# A 2p electron on the verge of escape

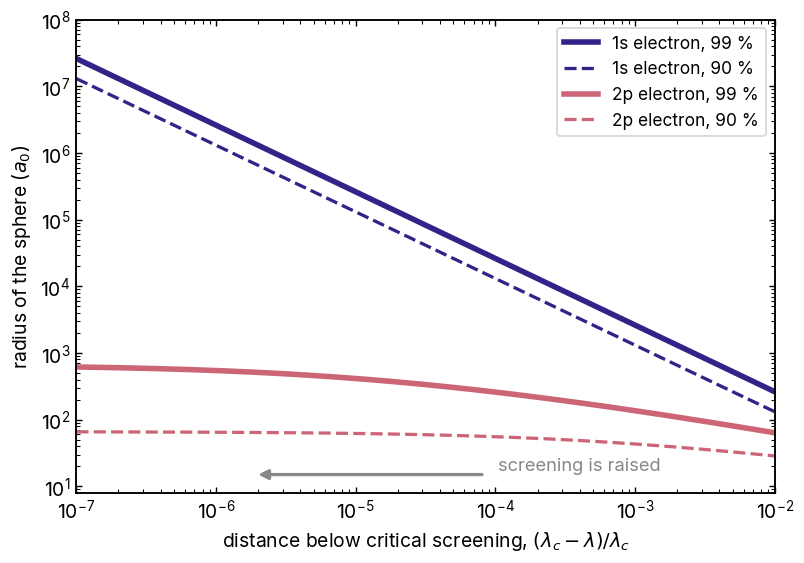

In a model hydrogen atom, the nucleus's pull is screened: the potential energy is proportional to $-e^{-\lambda r}/r$, where $r$ is the distance from the nucleus. At the critical screening $\lambda_c$, the level's binding energy reaches zero. The curves, from quantum-mechanical formulas valid near this point, show the radii of spheres that hold the electron with 90 % or 99 % probability.

Follow the 2p electron from right to left.

**(a)** Between the two spheres, describe the probability of being *outside* radius $r$ by $P\propto r^{-n}$. Find $n$ at both edges of the figure.

**(b)** Exactly at $\lambda_c$, $n$ is a whole number for large $r$. Predict the final 99 % radius.

**(c)** Is the electron's average distance from the nucleus finite at $\lambda_c$?

## Solution

**(a)** From the 90 % to the 99 % sphere, $P$ drops from 0.1 to 0.01, a factor of 10. If the radii have ratio $q$, then $q^n=10$, so $n=1/\log_{10}q$.

At the right edge, the salmon curves give $q\approx64/29\approx2.2$, so $n\approx2.9$. At the left edge, $q\approx620/66\approx9.4$, so $n\approx1.03$. The outer tail now thins out much more slowly.

**(b)** The whole number is $n=1$, so the 99 % radius must become ten times the 90 % radius. The dashed curve is already almost flat, which gives about $10\times66\,a_0=660\,a_0$. The solid curve still has a little way to climb.

**(c)** Continue outwards with $P\propto1/r$:

- Between 66 and $660\,a_0$ the probability is 0.09. This shell adds at least $0.09\times66\,a_0\approx6\,a_0$ to the average distance.
- Between 660 and $6600\,a_0$ it is 0.009. This shell adds at least $0.009\times660\,a_0\approx6\,a_0$.

Every further tenfold shell adds at least the same amount, without end. The average distance is infinite, although a sphere of finite radius holds the electron with 99 % probability.